# Hanle magnetoresistance of a single spin Hall film

## Problem

A metal film with spin–orbit coupling fills $-t/2<z<t/2$ and carries a current along $x$. Both surfaces are closed to spin current. The film is a model of a β-Ta layer: its transport parameters are assumed, so the numerical results belong to the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| film thickness | $t$ | 5 nm | given |
| magnetic field, along $x$ | $B$ | 9 T | given |
| voltage along the strip at $B=0$ | $V_0$ | 0.4 V | given |
| spin Hall angle | $\theta$ | 0.1 | assumed |
| spin diffusion length | $\lambda$ | 2 nm | assumed |
| diffusion coefficient | $D$ | 0.5 cm²/s | assumed |
| electron $g$ factor | $g$ | 2 | assumed |

The current is held fixed while the field is switched on.

1. Derive the relative change of resistivity to order $\theta^2$.
2. Evaluate it for the film, and find the change of the voltage.
3. Derive the low-field law and compare it with the full result.
4. Find the change for a field along $y$ and for a field along $z$.

**Premises.** Transport is diffusive and linear in the electric field. The conductivity $\sigma$, $\theta$, $\lambda$ and $D$ are uniform and independent of $B$. Spin relaxation is isotropic, with relaxation time $\tau_s=\lambda^2/D$. The field acts on the spins alone; the Lorentz force is left out.

## Solution

### 1. Derivation

**Currents.** Let $v_i(z)$ be half the difference between the electrochemical potentials, in volts, of electrons with spin along $+i$ and $-i$. It measures the deviation from equilibrium in the field. Spin currents are expressed in units of charge current density. With the electric field $E$ along $x$, the spin current that flows along $z$ with polarisation $y$, and the charge current along $x$, are

$$
j_s^{y}=\sigma\left(-\frac{dv_y}{dz}+\theta E\right),\qquad
j_x=\sigma\left(E+\theta\frac{dv_y}{dz}\right).
$$

These equations fix the sign convention for $\theta$. The driving forces are $E$ and $-dv_y/dz$, so the two cross coefficients are $+\theta\sigma$ and $-\theta\sigma$. Their opposite signs follow from the Onsager–Casimir relations, because charge density is even and spin density is odd under time reversal.

The spin Hall effect ties together three mutually perpendicular directions: charge flow, spin flow and polarisation. A $z$-polarised spin current along $z$ therefore has no spin Hall source, and

$$
j_s^{z}=-\sigma\frac{dv_z}{dz}.
$$

**Precession.** The Zeeman energy $\tfrac12 g\mu_B B\,\sigma_x$, with $\sigma_x$ the Pauli matrix, turns the spin about $x$ at the angular frequency

$$
\omega_L=\frac{g\mu_B B}{\hbar}.
$$

The Heisenberg equation gives $\dot S_y=-\omega_L S_z$ and $\dot S_z=\omega_L S_y$. With diffusion and relaxation added, the steady state obeys

$$
D\frac{d^2v_y}{dz^2}=\frac{v_y}{\tau_s}+\omega_L v_z,\qquad
D\frac{d^2v_z}{dz^2}=\frac{v_z}{\tau_s}-\omega_L v_y .
$$

The combination $w=v_y-iv_z$ turns this pair into one equation:

$$
\frac{d^2w}{dz^2}=\frac{w}{L^2},\qquad
\frac{1}{L^2}=\frac{1}{\lambda^2}+\frac{i g\mu_B B}{\hbar D}.
$$

The root with $\operatorname{Re}(1/L)>0$ is taken.

**Boundary conditions.** Both spin currents vanish at the surfaces, so $dv_y/dz=\theta E$ and $dv_z/dz=0$ there. Hence $dw/dz=\theta E$ at $z=\pm t/2$, and the solution is

$$
w(z)=\theta E L\,\frac{\sinh(z/L)}{\cosh(t/2L)} .
$$

It is unique. The difference $u$ of two solutions has zero slope at both surfaces, so multiplying its equation by $u^*$ and integrating by parts gives

$$
\int_{-t/2}^{t/2}\left(\left|\frac{du}{dz}\right|^2+\frac{|u|^2}{L^2}\right)dz=0 .
$$

The real part of $1/L^2$ is positive, which forces $u=0$.

**Resistivity.** In the steady state $\nabla\times\mathbf E=0$. Since nothing varies along $x$, $E$ is the same at every depth. The mean current density is then

$$
\bar j_x=\sigma E+\frac{\theta\sigma}{t}\left[v_y(t/2)-v_y(-t/2)\right]
=\sigma E\left[1+2\theta^2\operatorname{Re}\left(\frac{L}{t}\tanh\frac{t}{2L}\right)\right].
$$

To order $\theta^2$ the resistivity $\rho=E/\bar j_x$ is

$$
\rho(B)=\frac1\sigma\left[1-2\theta^2\operatorname{Re}\left(\frac{L}{t}\tanh\frac{t}{2L}\right)\right].
$$

At $B=0$ the length $L$ equals $\lambda$. Subtracting the two resistivities gives, to the same order,

$$
\boxed{\frac{\rho(B)-\rho(0)}{\rho(0)}
=2\theta^2\left[\frac{\lambda}{t}\tanh\frac{t}{2\lambda}
-\operatorname{Re}\left(\frac{L}{t}\tanh\frac{t}{2L}\right)\right]}
$$

The zero-field accumulation lowers the resistivity, because its gradient drives a charge current along $E$. Precession reduces the difference in $v_y$ between the surfaces and so removes part of this extra current. The result contains $\theta^2$ and does not depend on the sign of the spin Hall angle.

### 2. Numerical values

The precession frequency $\omega_L=g\mu_B B/\hbar$ is 1.58 × 10¹² rad/s. The spin relaxation time $\tau_s=\lambda^2/D$ is 8.00 × 10⁻¹⁴ s. Their product is the precession angle accumulated in one relaxation time,

$$
\beta=\omega_L\tau_s=\frac{g\mu_B B\lambda^2}{\hbar D},
$$

and equals 0.127 rad. In terms of $\beta$ the complex length is

$$
L=\frac{\lambda}{\sqrt{1+i\beta}} .
$$

Its real part is 1.988 nm and its imaginary part is −0.125 nm.

The two dimensionless terms in the bracket differ by less than one percent, so more figures are kept before subtraction:

| Term | Value |
|---|---|
| $(\lambda/t)\tanh(t/2\lambda)$ | 0.3393135 |
| $\operatorname{Re}[(L/t)\tanh(t/2L)]$ | 0.3387136 |
| difference | 6.00 × 10⁻⁴ |

Multiplication by $2\theta^2$ gives

$\Delta\rho/\rho(0)$ = 1.20 × 10⁻⁵.

At fixed current the voltage is proportional to the resistivity. The voltage therefore rises by

$\Delta V=V_0\,\Delta\rho/\rho(0)$ = 4.80 × 10⁻⁶ V.

**Check of the expansion in $\theta$.** The quotient of the two mean conductivities, taken without expansion, gives a relative change of 1.19 × 10⁻⁵. It differs from the second-order result by 0.67 %.

**Limit of large field.** As $B\to\infty$, $|L|\to0$ while $\tanh(t/2L)\to1$, so the second term in the bracket vanishes. The change then tends to

$$
\left.\frac{\Delta\rho}{\rho(0)}\right|_{B\to\infty}
=2\theta^2\frac{\lambda}{t}\tanh\frac{t}{2\lambda},
$$

which is 0.00679 for this film. The applied field produces 0.18 % of that limiting change.

### 3. Low-field law

Set $a=t/(2\lambda)$ and define

$$
h(q)=\frac{\tanh(a\sqrt q)}{\sqrt q},\qquad
\frac{L}{t}\tanh\frac{t}{2L}=\frac{h(1+i\beta)}{2a}.
$$

A Taylor expansion about $q=1$ gives

$$
\operatorname{Re}h(1+i\beta)=h(1)-\frac{\beta^2}{2}h''(1)+O(\beta^4).
$$

The term linear in $\beta$ is imaginary and drops out. Two differentiations yield

$$
h''(1)=\frac34\tanh a-\frac{3a}{4}\operatorname{sech}^2a
-\frac{a^2}{2}\operatorname{sech}^2a\,\tanh a .
$$

Insertion into the boxed result gives, to order $\beta^2$,

$$
\frac{\Delta\rho}{\rho(0)}=
\frac{\theta^2\beta^2}{8a}
\left[3\tanh a-3a\operatorname{sech}^2a-2a^2\operatorname{sech}^2a\,\tanh a\right].
$$

The resistivity change starts as $B^2$. For the film $a$ = 1.25, and the low-field law predicts 1.20 × 10⁻⁵. This differs from the full result by 0.24 %.

The low-field law has two limiting forms.

- **Thick film, $a\gg1$.** The bracket tends to 3, and

$$
\frac{\Delta\rho}{\rho(0)}\to\frac{3\theta^2\beta^2\lambda}{4t}.
$$

The change falls as $1/t$, since the accumulation occupies layers of width $\lambda$ at the surfaces.

- **Thin film, $a\ll1$.** The terms in $a$ and $a^3$ cancel, and the bracket tends to $16a^5/15$. With $\beta=\omega_L\lambda^2/D$ this gives

$$
\frac{\Delta\rho}{\rho(0)}\to\frac{2\theta^2\beta^2a^4}{15}
=\frac{1}{30}\left(\frac{\theta\,\omega_L t^2}{2D}\right)^2 .
$$

The spin diffusion length has dropped out: the precession angle that enters is $\omega_L$ times the diffusion time $t^2/(2D)$ across the film.

The plot below shows the full result against film thickness, together with the lower of the two limiting forms at each thickness, for $B$ = 9 T, $\theta$ = 0.1, $\lambda$ = 2 nm and $D$ = 0.5 cm²/s. The change rises as $t^4$ in thin films and falls as $1/t$ in thick ones, with a maximum at a few spin diffusion lengths. Near the kink, where the two limiting forms cross, the full result lies well below both.

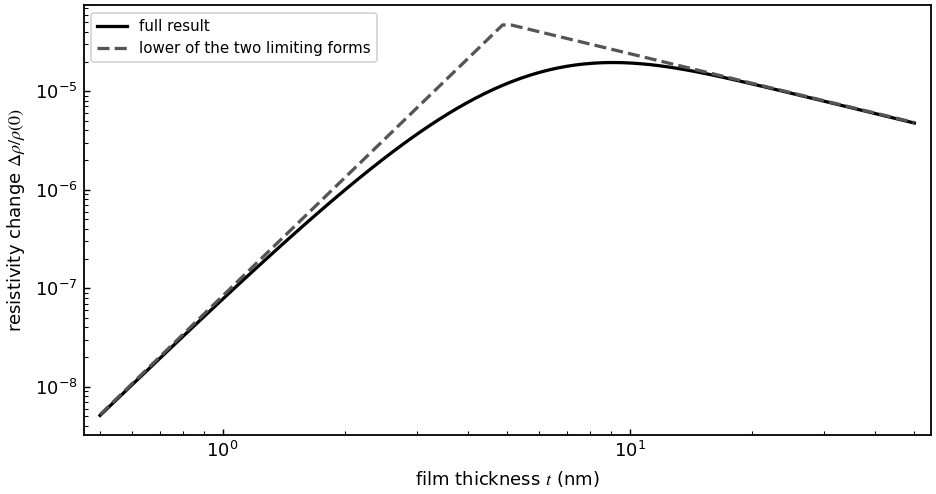

### 4. Other field directions

**Field along $y$.** The spin Hall effect creates $y$-polarised accumulation, which is parallel to the field. The precession torque is zero, $v_y$ keeps its zero-field profile, and $\Delta\rho=0$ under the stated premises.

**Field along $z$.** Precession now couples $v_y$ to $v_x$. The same steps lead to the same $L$ or its complex conjugate, and the real part is unchanged. The $x$-polarised accumulation also drives a charge current along $y$. If the sides of the strip block that current, a transverse field $E_y$ of order $\theta^2E$ appears. Its own spin Hall source is of order $\theta^3E$, and the inverse effect returns a correction to $j_x$ of order $\theta^4\sigma E$. To order $\theta^2$ the boxed result therefore holds for this direction too, with the same value of $\Delta\rho/\rho(0)$, 1.20 × 10⁻⁵.